# Compression of a perforated polishing pad: response to geometry and elastic constants

## Result

A pad of thickness $h$ lies on a rigid platen. Grooves or blind holes of depth $d<h$ leave a fraction $f$ of its face as lands. Under the nominal pressure $P$ (force per total area) its mean compression is

$$\delta=P\left[\frac{d}{fE}+\frac{h-d}{M}\right],\qquad M=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)}.$$

The premises are:

- The pad is isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $0<\nu<1/2$.
- The holes carry no load.
- The lands are uniaxial (no lateral stress), and the base is confined (no lateral strain).
- Stress is uniform within each layer: the zone of stress spreading below the holes is omitted.

## Question

A pad has holes of diameter $D$ = 1.5 mm on a square lattice of pitch $a$ = 5 mm and carries $P$ = 30 kPa. Model its perforated layer as uniaxial lands, with assumed values $h$ = 2 mm, $d$ = 0.8 mm, $E$ = 100 MPa and $\nu$ = 0.3. How does $\delta$ respond to each change, made separately?

1. The holes widen to 3 mm.
2. The holes deepen by $t$ = 0.4 mm at fixed $h$.
3. The same thickness $t$ wears off the face.
4. Poisson's ratio rises to 0.45 at fixed $E$.
5. Young's modulus falls to 80 MPa at fixed $\nu$.
6. The lands are taken as confined.

## Prediction by reasoning

1. Compression rises, because less land carries the same force.
2. It rises, because a slice of base becomes land, with higher stress and no lateral support.
3. It falls, and by more than it rises in case 2: a slice of land is removed outright instead of being exchanged for base.
4. It falls, because the base stiffens while the lands are unaffected.
5. It rises in proportion to $1/E$, since both moduli scale together.
6. It falls, because lateral support stiffens the lands.

## Proof

Count compression as positive, with $z$ normal to the pad. For equal lateral stresses $\sigma_\ell$, Hooke's law gives

$$E\varepsilon_z=\sigma_z-2\nu\sigma_\ell,\qquad E\varepsilon_\ell=(1-\nu)\sigma_\ell-\nu\sigma_z.$$

In the lands, force balance requires $\sigma_z=P/f$, and $\sigma_\ell=0$ gives $\varepsilon_z=P/(fE)$.

In the base, $\sigma_z=P$, and $\varepsilon_\ell=0$ requires $\sigma_\ell=\nu P/(1-\nu)$. Hence $\varepsilon_z=gP/E=P/M$, where

$$g=\frac EM=1-\frac{2\nu^2}{1-\nu},\qquad \frac{\mathrm dg}{\mathrm d\nu}=-\frac{2\nu(2-\nu)}{(1-\nu)^2}<0.$$

Multiplying each strain by its layer thickness and adding gives the result. Since $0<g<1$ and $0<f<1$, the expressions tabulated below have the predicted signs.

## Calculation

Here $f=1-\pi D^2/(4a^2)$ = 0.929 and $M$ = 135 MPa, so $\delta$ = 526 nm. The lands contribute the share $w=Pd/(fE\delta)$ = 0.491. Subtracting this reference state from each changed state (primed) gives:

| Case | $\Delta\delta/\delta$ | $\delta'$ (nm) | Change (%) |
|---|---|---|---|
| 1. Wider holes | $w(f/f'-1)$ | 602 | +14.5 |
| 2. Deeper holes | $w(t/d)(1-fg)$ | 566 | +7.61 |
| 3. Wear | $-wt/d$ | 397 | −24.6 |
| 4. Larger $\nu$ | $(1-w)(g'/g-1)$ | 353 | −32.8 |
| 5. Smaller $E$ | $E/E'-1$ | 657 | +25 |
| 6. Confined lands | $-w(1-g)$ | 459 | −12.6 |

Case 1 quadruples the hole area, yet $\delta$ rises by less than a fifth: $f'$ is still 0.717, and the base is unaffected.

With confined lands, deepening the holes would add $Pt(1/f-1)/M$ = 6.78 nm instead of 40.0 nm. The sign in case 2 thus holds under either premise, while its size depends on the lateral condition of the lands.

Wear lowers the compression 3.2 times as fast as deepening the holes raises it, while with confined lands $\delta$ starts lower, at 459 nm, and barely rises with hole depth. The lines show $\delta$ against the thickness $t$ by which the holes are deepened or the face is worn, starting from $h$ = 2 mm and $d$ = 0.8 mm, with $P$, $f$, $E$ and $\nu$ at their reference values.

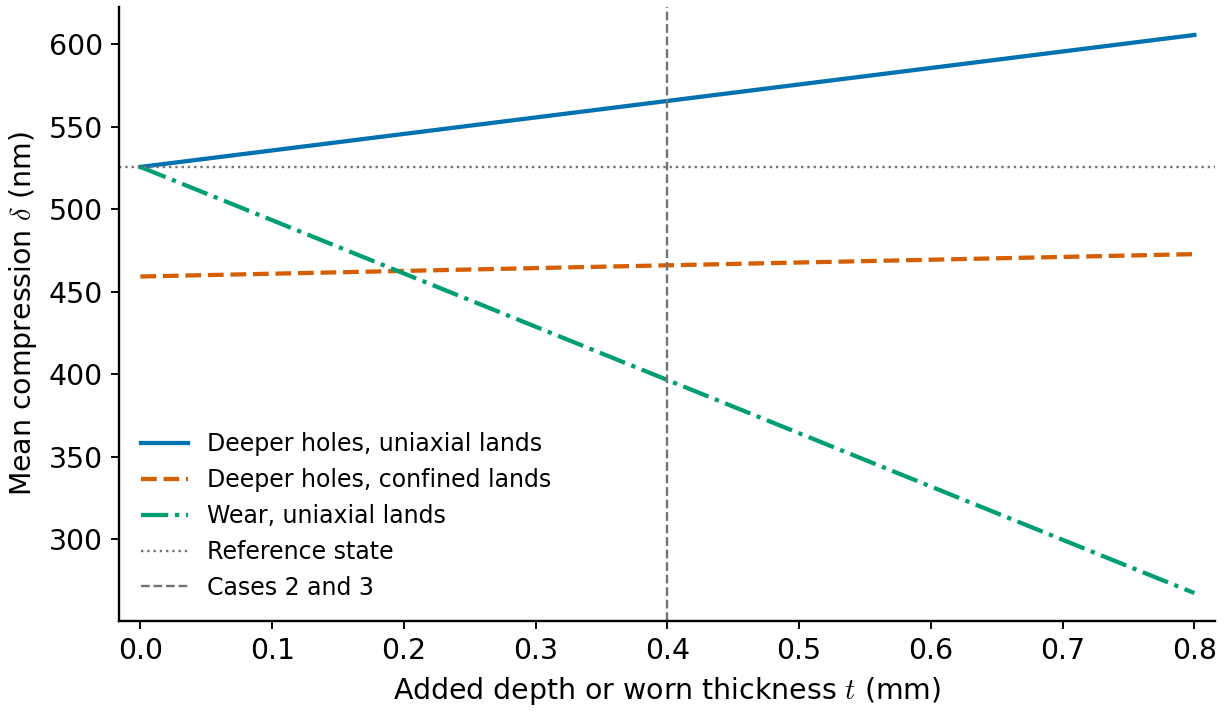

